# Photon-limited local CD uniformity of a 14 nm contact hole

## Statement

A bright hole image prints a contact hole of diameter $d$ in a positive-tone resist. The conventions are:

- $D$ is the incident energy per area, averaged over the hole area $A=\pi d^2/4$.
- $a$ is the fraction of the incident photons that the resist absorbs, and $h\nu$ is the photon energy.
- $L=-\mathrm d\ln I/\mathrm dr>0$ is the image log-slope (ILS) at the hole edge, where $I(r)$ is the image intensity at radius $r$.
- CD is the printed diameter, and $\sigma$ denotes a standard deviation from hole to hole.

Let the absorbed photon number be Poisson distributed with mean $N=aAD/(h\nu)$, and let its relative fluctuation act as a dose error common to the whole hole. To first order in this fluctuation,

$$\sigma_{\rm ph}=\frac{2}{L\sqrt N},\qquad D=\frac{4h\nu}{a\,A\,L^2\sigma_{\rm ph}^2}. \tag{1}$$

Let an independent CD contribution of dose-independent variance $s_0^2$ be added. The total variance is then

$$v(D)=s_0^2+\frac{K}{D},\qquad K=\frac{4h\nu}{aAL^2}. \tag{2}$$

If $B=\mathrm d\,\mathrm{CD}/\mathrm d\ln D$ is the slope of mean CD against log dose at fixed resist threshold, the parameters follow from

$$L=\frac2B,\qquad a=\frac{h\nu\,B^2}{A\,K}. \tag{3}$$

For independent errors in $B$ and $K$, with $u$ denoting a standard uncertainty, to first order

$$\left(\frac{u_a}{a}\right)^2=\left(\frac{2u_B}{B}\right)^2+\left(\frac{u_K}{K}\right)^2. \tag{4}$$

## Proof

**Edge shift.** The edge lies where the local dose equals the resist threshold. A relative dose error $\delta$ multiplies the local dose by $1+\delta$, so the edge radius moves by $\Delta r$ with

$$\ln(1+\delta)-L\,\Delta r=0$$

to first order in $\Delta r$. Hence $\Delta r=\delta/L$. Both ends of a diameter move outwards by this amount, which gives $\Delta\mathrm{CD}=2\delta/L$.

**Photon noise.** With $n$ absorbed photons, $\delta=(n-N)/N$. The Poisson variance of $n$ is $N$, so $\delta$ has variance $1/N$ and $\sigma_{\rm ph}=2/(L\sqrt N)$. Inserting $N=aAD/(h\nu)$ and solving for $D$ gives the second part of (1). Variances of independent contributions add, which gives (2).

**Inversion.** A deliberate dose change is also a common dose change, with $\delta=\mathrm d\ln D$. The edge shift therefore gives $B=2/L$. Replacing $4/L^2$ by $B^2$ in $K$ yields $K=h\nu B^2/(aA)$, and hence (3). Taking the logarithmic differential, $\mathrm da/a=2\,\mathrm dB/B-\mathrm dK/K$, and averaging its square for independent errors gives (4).

The variance data fix $K$ and $s_0$ but not $a$ and $L$ separately. The slope $B$ supplies the missing relation.

## Inverse problem

The following values are made for this exercise and rounded as data are. They describe a model high-NA EUV exposure at a wavelength of 13.5 nm with $d=$ 14 nm.

**Set 1: CD spread.** The resist threshold is changed in proportion to the dose, so the mean diameter stays at $d$. The image, $a$ and $s_0$ are the same in all rows. Each row comes from 5000 independent holes with Gaussian CDs.

| Dose $D_i$ (mJ/cm²) | Standard deviation $s_i$ (nm) |
|---|---|
| 30 | 0.412 |
| 45 | 0.351 |
| 60 | 0.323 |
| 90 | 0.286 |

**Set 2: dose latitude.** The threshold is fixed at its value for 60 mJ/cm², and separate holes are measured. Each mean CD has an independent standard uncertainty $u_C=$ 0.01 nm, rounding included. The image is taken as log-linear over the edge positions reached, so CD is linear in $\ln D$.

| Dose (mJ/cm²) | Mean CD (nm) |
|---|---|
| 57 | 13.48 |
| 60 | 14.00 |
| 63 | 14.49 |

Find $L$, $s_0$ and $a$ with their standard uncertainties, and the dose for a photon contribution $\sigma_{\rm ph}=$ 0.25 nm.

## Solution

**Log-slope.** With subscripts $\pm$ for the outer doses of set 2,

$$B=\frac{C_+-C_-}{\ln(D_+/D_-)},\qquad u_B=\frac{\sqrt2\,u_C}{\ln(D_+/D_-)}.$$

This gives $B=$ 10.1 ± 0.14 nm. Since $L=2/B$, the relative uncertainties of $L$ and $B$ are equal, and $L=$ 0.198 ± 0.0028 nm⁻¹. The middle point departs from the line through the outer points by less than $u_C$.

**Variance fit.** Put $x_i=1/D_i$ and $v_i=s_i^2$. For $m$ independent Gaussian CDs the sample variance has standard uncertainty $\sigma^2\sqrt{2/(m-1)}$. Replacing $\sigma^2$ by $v_i$ gives the weights

$$w_i=\frac{m-1}{2v_i^2},$$

which are held fixed in what follows. Half a rounding step of $s_i$ is less than a fifth of the smallest sampling uncertainty of $s_i$, and rounding is left out of this budget. Define

$$W=\sum_i w_i,\quad \bar x=\frac{\sum_i w_ix_i}{W},\quad \bar v=\frac{\sum_i w_iv_i}{W},\quad Q=\sum_i w_i(x_i-\bar x)^2.$$

Minimising $\sum_i w_i(v_i-s_0^2-Kx_i)^2$ gives

$$K=\frac1Q\sum_i w_i(x_i-\bar x)v_i,\qquad s_0^2=\bar v-K\bar x.$$

The coefficient of $v_i$ in $K$ is $c_i=w_i(x_i-\bar x)/Q$, and the variance of $v_i$ is $1/w_i$. Hence $u_K^2=\sum_i c_i^2/w_i=1/Q$. The covariance of $\bar v$ and $K$ is $\sum_i c_i/W=0$, so

$$u^2(s_0^2)=\frac1W+\frac{\bar x^2}{Q},\qquad u(s_0)=\frac{u(s_0^2)}{2s_0}.$$

The data give $K=$ 3.90 ± 0.16 nm² mJ/cm² and $s_0=$ 0.196 ± 0.0073 nm. The weighted sum of squared residuals is 0.93, below the 2 degrees of freedom left by four points and two parameters.

The variance fit separates the two contributions by a straight line in $1/D$, plotted here with the four values $v_i$ of set 1, for a mean diameter held at 14 nm and an unchanged image. Extrapolated to $1/D=0$, the line meets the dose-independent part $s_0^2=$ 0.0384 nm², and its rise above this level is the photon part $K/D$. Even at the highest dose measured, 90 mJ/cm², the photon part is still the larger of the two.

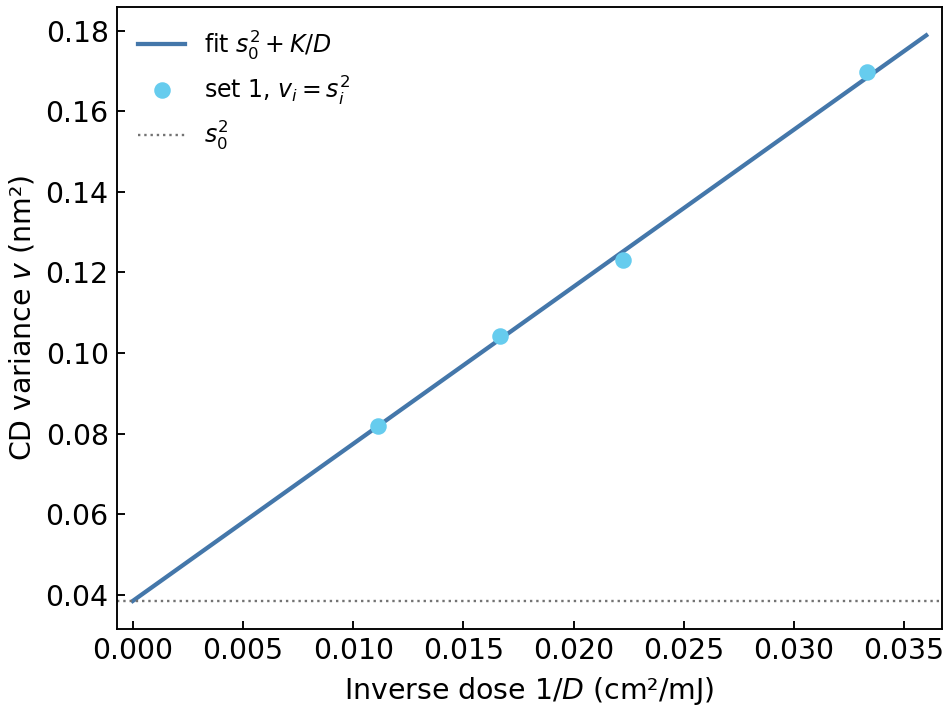

**Absorbed fraction.** The photon energy is 91.8 eV and the hole area is 154 nm². Equations (3) and (4) give $a=$ 0.249 ± 0.012. At 60 mJ/cm² this corresponds to $N=$ 1570 absorbed photons per hole.

**Required dose.** From (1) and (2), $D=K/\sigma_{\rm ph}^2$. For $\sigma_{\rm ph}=$ 0.25 nm the dose is 62.4 ± 2.5 mJ/cm². The total CD standard deviation at this dose is $\sqrt{\sigma_{\rm ph}^2+s_0^2}=$ 0.318 nm.

## How the data errors carry through

The two terms in (4) are $2u_B/B=$ 2.8 % and $u_K/K=$ 4.0 %. The variance fit therefore contributes more to $u_a$ than the latitude slope. At fixed $v_i$, $u_K$ scales as $(m-1)^{-1/2}$, so more holes in set 1 reduce the second term. The first term remains until $u_C$ is reduced or the dose range of set 2 is widened.

The required dose depends on the data through $K$ alone. Its relative uncertainty is $u_K/K$, and errors in $B$ do not enter it.

Neglecting $s_0$ biases the absorbed fraction. A single dose would then give $K'=vD=K+s_0^2D$ in place of $K$, and an apparent fraction

$$a'=a\,\frac{K}{K+s_0^2D}<a.$$

With the last row of set 1 alone, $a'=h\nu B^2/(A\,v_4D_4)=$ 0.132. The bias grows with dose because the photon part of the variance falls as $1/D$ while $s_0^2$ stays constant.